**Apparent activation energy under mixed kinetic and transport control**

**Statement**

A precursor crosses a gas film of thickness δ with diffusion coefficient D and is consumed at the surface by a first-order reaction with rate constant k_s = A exp(−E/RT). With the concentration c at the outer edge of the film held fixed, the steady flux is

J = c / (1/k_s + δ/D).   (1)

If A, D/δ and c do not depend on temperature, the apparent activation energy is

E_app = E/(1 + Da), with Da = k_s δ/D.   (2)

The factor 1/(1 + Da) is the share of the surface reaction in the total resistance. It also equals c_s/c, the ratio of the concentration at the surface to that at the outer edge.

If D/δ and c do vary with temperature, each adds a term of its own, given in (8).

**Conventions and premises**

The apparent activation energy is the negative slope of ln J against β = 1/(RT):

E_app = −d ln J/dβ = RT² d ln J/dT.

Concentrations are in moles per volume, J is in moles per area and time and counts positive towards the surface, and E is per mole. The Damköhler number Da is dimensionless.

The setting is a model of InP growth from trimethylindium and phosphine near 773 K, with these premises:

- The overall stoichiometry is In(CH₃)₃ + PH₃ → InP + 3 CH₄, so each mole of indium precursor consumed gives one mole of InP.
- The phosphine concentration is fixed, and its influence on the rate is contained in A.
- The indium precursor is dilute, does not react within the film, and moves there by ordinary diffusion alone.
- The film is at the surface temperature T, and D is uniform across it.
- The surface reaction is irreversible and first order in c_s.

With a constant molar volume of the solid, the growth rate is proportional to J and has the same E_app.

**The smallest model: one cell and two rates**

Replace the film by a single transfer step. A reservoir of fixed concentration c exchanges precursor with one interface cell of height ℓ and concentration c_s. The transfer coefficient is h = D/δ, and the surface empties the cell with rate constant k_s. The balance of the cell is

ℓ dc_s/dt = h(c − c_s) − k_s c_s.   (3)

Its solution from a starting value c_s(0) is

c_s(t) = c/(1 + Da) + [c_s(0) − c/(1 + Da)] exp[−(h + k_s)t/ℓ].

Every starting value therefore relaxes to the same steady state, c_s = c/(1 + Da). The steady flux is J = k_s c_s = c k_s h/(k_s + h), which is (1).

The single cell gives the same steady flux and surface concentration as the film. In steady state, diffusion without reaction in the film requires d²c/dz² = 0, where z is the distance from the surface. The profile is thus linear, c(z) = c_s + (c − c_s)z/δ, and the flux towards the surface is D(c − c_s)/δ = h(c − c_s). This is the transfer term of (3).

**Proof of the result**

Write (1) as ln J = ln c − ln(1/k_s + 1/h). Since 1/k_s = exp(Eβ)/A, its derivative with respect to β is E/k_s. With c and h constant,

E_app = (E/k_s)/(1/k_s + 1/h) = E/(1 + k_s/h) = E/(1 + Da).

This proves (2). For Da → 0 the result tends to E, and for Da → ∞ it tends to 0.

**Closed form over the whole temperature range**

Let T* be the temperature at which Da = 1, and let β* = 1/(RT*). Then Da = exp[−E(β − β*)], and

J/(hc) = 1/(1 + exp[E(β − β*)]),   (4)

E_app = E [1 − J/(hc)].   (5)

Equation (5) gives the apparent activation energy from the flux expressed as a fraction of its transport limit hc. If Da has the value Da₀ at a temperature T₀, then

1/T* = 1/T₀ + (R/E) ln Da₀.   (6)

The bend of the Arrhenius plot follows from a second derivative:

d² ln J/dβ² = −E² Da/(1 + Da)².

Because Da/(1 + Da)² = 1/4 − (1/4)[(1 − Da)/(1 + Da)]², the bend is strongest at Da = 1, where E_app = E/2. The apparent energy falls from 9E/10 to E/10 as Da rises from 1/9 to 9. This takes an interval of 2R ln 9/E in 1/T, so a larger E gives a narrower transition on that axis.

**Numbers**

The following parameters are assumed for the model: E = 120 kJ/mol, k_s = 3 cm/s at T₀ = 773.15 K, D = 2 cm²/s, δ = 1 cm and c = 0.001 mol/m³. They give h = 2 cm/s and A = 3.84 × 10⁶ m/s. All results below belong to this model.

At T₀ the two resistances are 1/k_s = 0.333 s/cm and δ/D = 0.500 s/cm. Their ratio gives Da = 1.50. The concentration at the surface is 0.400 of c, and the apparent activation energy is the same fraction of E, namely 48 kJ/mol.

| T (K) | Da | J (mol m⁻² s⁻¹) | J/(hc) | E_app (kJ/mol) |
|---|---|---|---|---|
| 700 | 0.213 | 3.52 × 10⁻⁶ | 0.176 | 98.9 |
| 773.15 | 1.50 | 1.20 × 10⁻⁵ | 0.600 | 48 |
| 850 | 8.11 | 1.78 × 10⁻⁵ | 0.890 | 13.2 |

Equation (6) places the crossover at T* = 757 K. The apparent energy equals 9E/10 at 679 K and E/10 at 855 K.

How does the flux pass from surface control to transport control as the temperature rises? The Arrhenius plot shows J from (1) with its two limits k_s c and hc, for fixed E = 120 kJ/mol, A = 3.84 × 10⁶ m/s, h = 2 cm/s and c = 0.001 mol/m³. From right to left, J leaves the sloping line of the surface reaction and levels off towards hc; at T*, where the two limits cross, it is half of either.

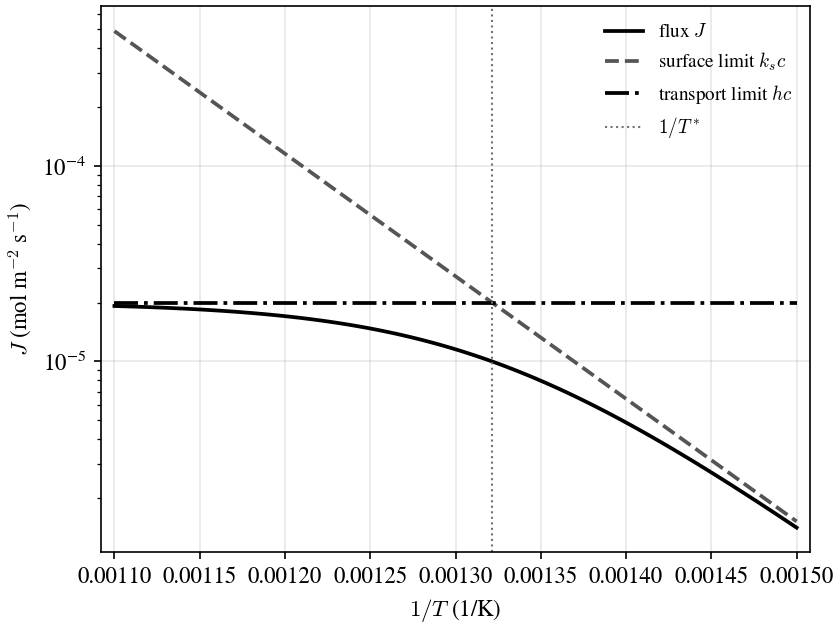

**Slope between two temperatures**

A slope taken between T₁ < T₂ is a mean of E_app rather than a local value. Since ln J = ln c + ln k_s − ln(1 + Da), the negative slope of the chord is

E₁₂ = E − ln[(1 + Da₂)/(1 + Da₁)]/(β₁ − β₂).   (7)

Integrating the definition of E_app shows that E₁₂ is the average of E_app over β between β₂ and β₁. As E_app falls with rising temperature, E₁₂ lies between its two end values. For T₁ = 700 K and T₂ = 850 K the model gives E₁₂ = 53.5 kJ/mol.

The surface energy E can be recovered from the same two fluxes if h and c are known. Subtracting the film's part from the inverse flux leaves

y = 1/J − 1/(hc) = 1/(k_s c).

Hence E = ln(y₁/y₂)/(β₁ − β₂). Applied to the two outer fluxes of the table, this returns 120 kJ/mol, the value of E put into the model.

**Comparison with the general statement**

Let any number of linear transfer steps act in series, with positive resistances r_i that add, so that J = c/Σr_i. Define the activation energy of each step by E_i = d ln r_i/dβ, and that of the supply by E_c = −d ln c/dβ. Then

E_app = E_c + Σ r_i E_i / Σ r_i.

The proof is one differentiation: −d ln J/dβ = −d ln c/dβ + (Σ dr_i/dβ)/Σr_i, and dr_i/dβ = r_i E_i. The apparent energy is thus the mean of the step energies, weighted by their shares of the resistance, plus the contribution of the supply.

For one film and one surface reaction the shares are Da/(1 + Da) and 1/(1 + Da). With E_h = −d ln h/dβ for the film,

E_app = E_c + (E + Da E_h)/(1 + Da).   (8)

The smallest model is the case E_c = E_h = 0, for which (8) becomes (2).

Equation (8) also fixes what a weak temperature dependence of D/δ must mean. The film term stands to the surface term as Da E_h to E, so the condition is Da |E_h| ≪ E. A small E_h alone does not suffice when Da is large. For Da → ∞ at fixed E_c and E_h, the apparent energy tends to E_c + E_h.

As an example, let δ be fixed and D vary as T^m at constant total pressure, with an assumed exponent m = 1.75. Let the partial pressure of the precursor at the outer edge be fixed instead of its concentration. For an ideal gas c is then proportional to 1/T, so E_c = −RT and E_h = mRT. Equation (8) becomes

E_app = E/(1 + Da) + RT [m Da/(1 + Da) − 1].   (9)

Take k_s, h and c at T₀ equal to their values above, which corresponds to a partial pressure of 6.43 Pa. The contributions at T₀ are then:

- surface reaction: 48 kJ/mol
- film: 6.75 kJ/mol
- supply: −6.43 kJ/mol
- sum: 48.3 kJ/mol

The ratio Da E_h/E is 0.141. The film and supply terms have opposite signs. For m > 1 they cancel at Da = 1/(m − 1), here 1.33, and at that point (9) gives the same value as (2). In the transport limit Da → ∞, (9) leaves (m − 1)RT, which at T₀ is 4.82 kJ/mol, whereas constant h and c leave zero.